Dear colleague,

You ask how the momentum loss of electrons in an HCl chamber-cleaning plasma, and the radio-frequency power they absorb, respond when one condition is changed. I represent the molecule by a point dipole with axis $\hat{\mathbf n}$ and an assumed magnitude $D$ of 1.0 debye, with no other interaction. Every number below belongs to this model, not to real HCl.

## Premises

The dipole neither moves nor turns during a collision, so scattering is elastic. The electron has mass $m$, charge $-e$, speed $v$ and energy $E=\hbar^2k^2/2m$, and I treat it in the first Born approximation. The molecules scatter independently, are randomly oriented unless I say otherwise, and form an ideal gas of density $N=p/k_BT_g$. The electrons are Maxwellian at a prescribed temperature $T_e$, written in energy units; the formulas are otherwise in SI.

With scattering amplitude $f$ and scattering angle $\theta$, the momentum-transfer cross section, collision frequency and rate coefficient are

$$\sigma_m=\int(1-\cos\theta)\,|f|^2\,d\Omega,\qquad \nu=N\sigma_m v,\qquad K_m=\langle\sigma_m v\rangle,$$

where angle brackets denote the Maxwellian average. The reference state has $T_e$ = 2 eV, $T_g$ = 400 K, a drive frequency $\omega/2\pi$ of 13.56 MHz, and a pressure of either 5 Pa or 200 Pa.

## First by reasoning

With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/me^2$, the electron's potential energy is

$$U=-\frac{eD}{4\pi\varepsilon_0}\frac{\hat{\mathbf n}\cdot\hat{\mathbf r}}{r^2}=-\frac{\hbar^2d}{m}\frac{\hat{\mathbf n}\cdot\hat{\mathbf r}}{r^2},\qquad d=\frac{D}{ea_0}.$$

The strength $d$, here 0.393, is a pure number, so the potential supplies no length. The Born amplitude is a length, is linear in $d\,\hat{\mathbf n}$, and is a function of $\mathbf q=\mathbf k-\mathbf k'$, the incident minus the scattered wave vector. Hence $f\propto d\,(\hat{\mathbf n}\cdot\hat{\mathbf q})/q$. Since $q^2=2k^2(1-\cos\theta)$, the weight $1-\cos\theta$ cancels the forward divergence of $|f|^2$, leaving

$$\sigma_m\propto D^2/E,\qquad \nu\propto ND^2/v.$$

Let $\lambda$ be the factor by which a change multiplies $\nu$ at fixed $E/T_e$. I predict the following.

1. **Double $T_e$.** The cross section halves while the speed gains a factor $\sqrt2$. Hotter electrons collide less often, with $\lambda=1/\sqrt2$.
2. **Raise the dipole** to an assumed 1.1 debye. The response is quadratic, so $\lambda$ = 1.21.
3. **Heat the gas** to 500 K at fixed pressure. The cross section is unchanged and the density drops, so $\lambda$ = 0.800.
4. **Double the pressure** at fixed $T_g$. The density doubles, so $\lambda=2$.
5. **Align the dipoles** relative to an electron beam. After the cancellation above, all scattering directions count equally in the average of $(\hat{\mathbf n}\cdot\hat{\mathbf q})^2$. The component of $\hat{\mathbf q}$ along the beam is $\sin(\theta/2)$, whose square averages to 1/2, leaving 1/4 for each transverse axis. Random orientation gives 1/3, so parallel alignment multiplies $\sigma_m$ by 3/2 and perpendicular alignment by 3/4.

An electron with friction rate $\nu$ in an oscillating field of fixed amplitude absorbs a mean power proportional to $\nu/(\nu^2+\omega^2)$. Changes 1 to 4 should therefore multiply the power by $\lambda$ when $\nu\ll\omega$ and by $1/\lambda$ when $\nu\gg\omega$. The same change should act in opposite directions at low and at high pressure.

## The cross section by calculation

The Born amplitude is

$$f=-\frac{m}{2\pi\hbar^2}\int U\exp(i\mathbf q\cdot\mathbf r)\,d^3r.$$

I integrate over directions first, which gives

$$\int(\hat{\mathbf n}\cdot\hat{\mathbf r})\exp(i\mathbf q\cdot\mathbf r)\,d\Omega_r=4\pi i\,(\hat{\mathbf n}\cdot\hat{\mathbf q})\,j_1(qr).$$

The spherical Bessel function $j_1(z)$ is minus the derivative of $\sin z/z$, so $\int_0^\infty j_1(qr)\,dr=1/q$ and

$$f=\frac{2id\,(\hat{\mathbf n}\cdot\hat{\mathbf q})}{q}.$$

Let the dipole make an angle $\beta$ with the beam, and measure the scattering azimuth $\phi$ from the plane containing both. Then $\hat{\mathbf n}\cdot\hat{\mathbf q}=\cos\beta\sin(\theta/2)-\sin\beta\cos(\theta/2)\cos\phi$, and

$$\sigma_m(\beta)=\frac{2d^2}{k^2}\int(\hat{\mathbf n}\cdot\hat{\mathbf q})^2\,d\Omega=\frac{2\pi d^2}{k^2}\,(1+\cos^2\beta).$$

Random orientation replaces $\cos^2\beta$ by 1/3. With the Hartree energy $E_h=\hbar^2/ma_0^2$, the result is

$$\boxed{\sigma_m=\frac{8\pi}{3}\frac{d^2}{k^2}=\frac{4\pi}{3}\left(\frac{D}{ea_0}\right)^2\frac{E_h}{E}\,a_0^2.}$$

At 2 eV this is 2.47 × 10⁻²⁰ m². Parallel alignment raises it to 3.71 × 10⁻²⁰ m² and perpendicular alignment lowers it to 1.85 × 10⁻²⁰ m², as predicted. For isotropic electrons, the average over incident directions again turns $\cos^2\beta$ into 1/3, so alignment leaves $K_m$ unchanged.

Now put $x=E/T_e$ and $v_T=\sqrt{2T_e/m}$. The Maxwellian weight is $(2/\sqrt\pi)\sqrt x\,\exp(-x)\,dx$, and $\sigma_m v=\sigma_m(T_e)\,v_T/\sqrt x$, where $\sigma_m(T_e)$ is the cross section at $E=T_e$. Therefore

$$K_m=\frac{2}{\sqrt\pi}\,\sigma_m(T_e)\,v_T\propto\frac{D^2}{\sqrt{T_e}}.$$

The reference value is 2.34 × 10⁻¹⁴ m³/s. Doubling $T_e$ lowers it to 1.65 × 10⁻¹⁴ m³/s, and the larger dipole raises it to 2.83 × 10⁻¹⁴ m³/s. Gas temperature and pressure do not enter it.

## The absorbed power by calculation

Take randomly oriented molecules, a uniform electric field $\boldsymbol{\mathcal E}\cos\omega t$, no magnetic field and no other collisions. To first order in the field, the Maxwellian $F_M$, normalized to one electron, acquires a correction $\mathrm{Re}[\delta F\exp(-i\omega t)]$ proportional to $\boldsymbol{\mathcal E}\cdot\mathbf v$. Elastic scattering relaxes such a term at the rate $\nu$, so the Boltzmann equation reads

$$(\nu-i\omega)\,\delta F=-\frac{e\,\boldsymbol{\mathcal E}\cdot\mathbf v}{T_e}\,F_M.$$

Multiplying the current $-e\int\mathbf v\,\delta F\,d^3v$ by the field and averaging over a cycle gives the power per electron,

$$P=\frac{e^2\mathcal E^2}{6T_e}\left\langle\frac{v^2\nu}{\nu^2+\omega^2}\right\rangle.$$

Write $\nu=\omega s/\sqrt x$, with $s=N\sigma_m(T_e)\,v_T/\omega$. Then $P=(e^2\mathcal E^2/2m\omega)\,g(s)$, where

$$g(s)=\frac{4s}{3\sqrt\pi}\int_0^\infty\frac{x^2\exp(-x)}{x+s^2}\,dx=\frac{4s}{3\sqrt\pi}\left[1-s^2+s^4\exp(s^2)\,\mathrm E_1(s^2)\right]$$

and $\mathrm E_1(a)=\int_a^\infty\exp(-t)\,dt/t$. Each of changes 1 to 4 replaces $s$ by $\lambda s$. The integral gives $g\to4s/(3\sqrt\pi)$ for small $s$ and $g\to8/(3\sqrt\pi\,s)$ for large $s$, which confirms the limiting factors $\lambda$ and $1/\lambda$.

These limits are also bounds. The contribution of each $x$ is multiplied by $\lambda(x+s^2)/(x+\lambda^2s^2)$, which lies between $\lambda$ and $1/\lambda$, and all contributions are positive.

The reference state has $s$ = 0.220 at 5 Pa and $s$ = 8.81 at 200 Pa. The table gives the new power divided by the old at fixed field amplitude, calculated as $g(\lambda s)/g(s)$.

| Change | Reasoned, $\nu\ll\omega$ | Calculated, starting at 5 Pa | Reasoned, $\nu\gg\omega$ | Calculated, starting at 200 Pa |
|---|---|---|---|---|
| $T_e$ doubled | 0.707 | 0.722 | 1.41 | 1.37 |
| Dipole raised | 1.21 | 1.19 | 0.826 | 0.836 |
| Gas heated | 0.800 | 0.812 | 1.25 | 1.23 |
| Pressure doubled | 2 | 1.80 | 1/2 | 0.514 |

All eight calculated responses have the predicted sign and are smaller than the limiting ones.

## Where the sign turns

In the variable $y=\ln x$, the integrand of $g$ is proportional to $\exp[5y/2-\exp y]\,\mathrm{sech}(\ln s-y/2)$. Its logarithm is jointly concave in $y$ and $\ln s$, so by Prékopa's theorem $\ln g$ is concave in $\ln s$. The response to a given $\lambda$ therefore changes sign once as the pressure rises.

For doubling $T_e$, the turning point solves $g(s/\sqrt2)=g(s)$. The root is $s$ = 1.72, corresponding to 39.0 Pa. Because $s\propto pD^2/(\omega T_g\sqrt{T_e})$, this pressure scales as $\omega T_g\sqrt{T_e}/D^2$, and the larger dipole would move it to 32.2 Pa. If you double $T_e$ from the reference state of the model, each electron absorbs less power below 39.0 Pa and more above it.

The plot below shows the new power divided by the old for changes 1 to 4 against the starting pressure, at fixed field amplitude and 13.56 MHz, starting each time from $T_e$ = 2 eV, $T_g$ = 400 K and $D$ = 1.0 debye. Each curve runs from near $\lambda$ at low pressure to near $1/\lambda$ at high pressure and crosses 1 once, at a pressure that depends on the change. The vertical line marks the crossing for doubled $T_e$.

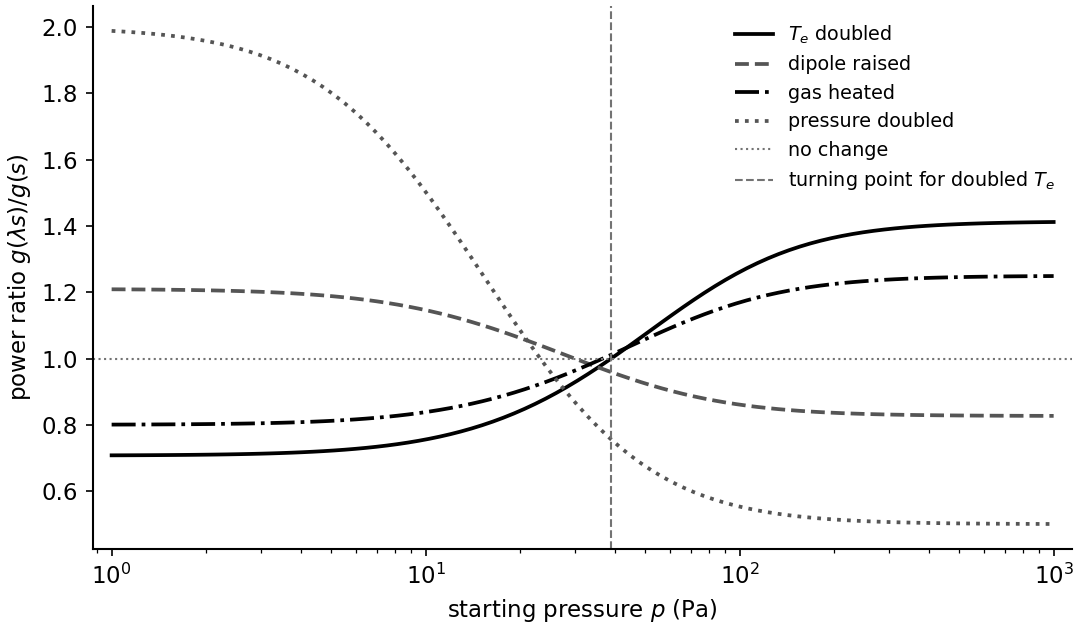

